\section{Scaling of strain and atomic blocks in a combined relaxation}

\subsection*{A three-coordinate model}

Take flat honeycomb layers of the h-BN type, with like atoms stacked above each other, and a supercell of $N$ atoms with equilibrium volume $V=Nv$; put $\ell=v^{1/3}$. The strain is $\varepsilon=\mathrm{diag}(\varepsilon_a,\varepsilon_a,\varepsilon_c)$, and the two sublattices move by $\pm u$ normal to the layers. Reflection in a layer reverses $u$ and preserves $\varepsilon$, which forbids bilinear coupling. At zero pressure, with equal masses $M$ and optical frequency $\omega$, the harmonic energy is
\begin{equation}
E=\frac V2\,e^{T}Ce+\frac N2\,ku^2,\qquad
e=\begin{pmatrix}\sqrt2\,\varepsilon_a\\ \varepsilon_c\end{pmatrix},\qquad
C=\begin{pmatrix}C_{11}+C_{12}&\sqrt2\,C_{13}\\ \sqrt2\,C_{13}&C_{33}\end{pmatrix},
\end{equation}
where $k=M\omega^2$, the $C_{ij}$ are Voigt elastic constants and $|e|^2=\mathrm{tr}\,\varepsilon^2$. The eigenvalues of $C$, taken positive, are
\begin{equation}
\lambda_\pm=\frac{C_{11}+C_{12}+C_{33}}{2}\pm\sqrt{\frac{(C_{11}+C_{12}-C_{33})^2}{4}+2C_{13}^2}.
\end{equation}
The vector of all atomic displacements has signed length $q=\sqrt N\,u$. In the variables $(e,q)$ the Hessian is $\mathrm{diag}(VC,k)$: the strain block grows as $N$, while the atomic block is constant.

\subsection*{Scaled strain}

Choose $x=(Je,q)$, with $J$ held fixed during the search:
\begin{equation}
J=\sqrt N\,(V/N)^{1/3},\qquad
\nabla_x^{\vphantom{T}}\nabla_x^{T}E=\mathrm{diag}(VC/J^2,\,k)=\mathrm{diag}(\ell C,\,k).
\end{equation}
A steepest-descent step $\delta x=-\alpha\nabla_xE$ then gives
\begin{equation}
\delta e=-\alpha\ell\,Ce,\qquad \delta u=-\alpha ku .
\end{equation}
The same $\alpha$ produces the same strain step, atomic step and normalised length $|\delta x|/\sqrt N$ in every supercell.

For a general crystal, let $x$ contain $J\varepsilon$ and orthonormal coordinates of the displacements that have the primitive periodicity. Extensivity gives $E=Nf(x/\sqrt N)$ with $f$ independent of $N$. The Hessian is that of $f$, including any strain--displacement coupling, while steps and gradients scale as $\sqrt N$. The BFGS update is unchanged when step and gradient difference acquire a common factor. With the same initial matrix and line search on $f$, cell and supercell therefore follow the same path.

\subsection*{Matched initial inverse Hessian}

Let the columns of $h$ be the equilibrium supercell vectors, $g=h^Th$, and $s$ an atom's fractional displacement. An energy $k|hs|^2/2$ per atom has Hessian $kg$. For the strain, replace $C$ by its value along the hydrostatic direction $n=(\sqrt2,1)^T/\sqrt3$:
\begin{equation}
n^TCn=\frac{2(C_{11}+C_{12})+4C_{13}+C_{33}}{3}=3B_0 ,
\end{equation}
where $B_0=V\,\partial^2E/\partial V^2$ under uniform scaling. In strain and fractional coordinates the initial inverse Hessian is thus
\begin{equation}
W_0=\mathrm{diag}\!\left(\frac{\mathbf 1}{3VB_0},\ \frac{g^{-1}}{M\omega^2},\ \dots,\ \frac{g^{-1}}{M\omega^2}\right).
\end{equation}
Its product with the model's Hessian has eigenvalues $\lambda_-/3B_0$, $1$ and $\lambda_+/3B_0$ for every $N$. Since $3B_0$ is a Rayleigh quotient, it lies between $\lambda_-$ and $\lambda_+$. The condition number $\kappa$, the ratio of largest to smallest eigenvalue, is then $\lambda_+/\lambda_-$.

\subsection*{Numbers}

Assume the model parameters $C_{11}$ = 850 GPa, $C_{12}$ = 150 GPa, $C_{13}$ = 5 GPa, $C_{33}$ = 30 GPa, $v$ = 9 \AA$^3$, $M$ = 12 amu and $\hbar\omega$ = 100 meV. Then $B_0$ = 228 GPa, and the curvatures $\ell\lambda_-$, $\ell\lambda_+$ and $k$ are 0.389, 13.0 and 28.7 eV/\AA$^2$. The condition numbers are:

\begin{center}
\begin{tabular}{lccc}
\hline
$N$ & 2 & 128 & 1024\\
\hline
variables $(\ell e,q)$ & 36.9 & 57.9 & 463\\
variables $(Je,q)$ & 73.8 & 73.8 & 73.8\\
preconditioned by $W_0$ & 33.4 & 33.4 & 33.4\\
\hline
\end{tabular}
\end{center}

With the fixed multiplier $\ell$, $\kappa=N\ell\lambda_+/k$ grows linearly once $N\ell\lambda_->k$. The factor $J$ removes this size dependence without minimising $\kappa$. The matrix $W_0$ also aligns the two blocks, but leaves the elastic anisotropy: a full step $-W_0\nabla E$ relaxes $u$ completely and multiplies the stiff and soft strain errors by $1-\lambda_\pm/3B_0$, that is by −0.463 and 0.956. Replacing the strain block of $W_0$ by $(VC)^{-1}$ relaxes all three coordinates in one step.

The number of atoms $N$ runs along the horizontal axis of the plot, which shows $\kappa$ for the three choices in the table, with the elastic constants, $v$, $M$ and $\omega$ fixed at the values above. With the multiplier $\ell$, $\kappa$ coincides with the $W_0$ value $\lambda_+/\lambda_-$ = 33.4 as long as $k$ lies between the two strain curvatures $N\ell\lambda_\pm$, and rises linearly beyond $N\approx$ 74. It passes the constant value 73.8 obtained with $J$ at $N\approx$ 163, so in this model $J$ improves the conditioning only for larger supercells.

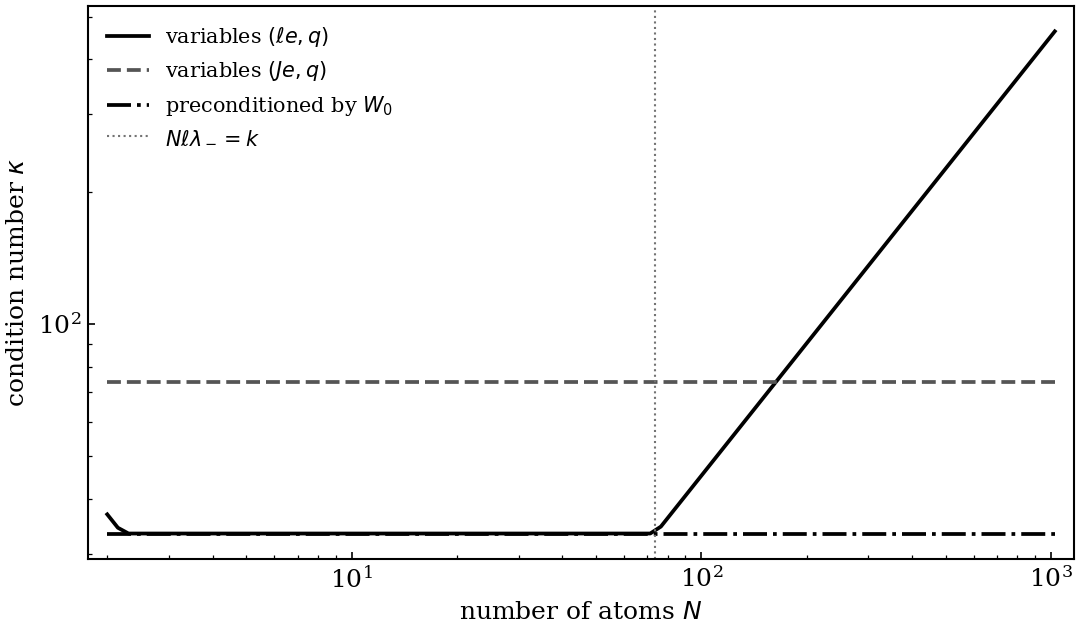

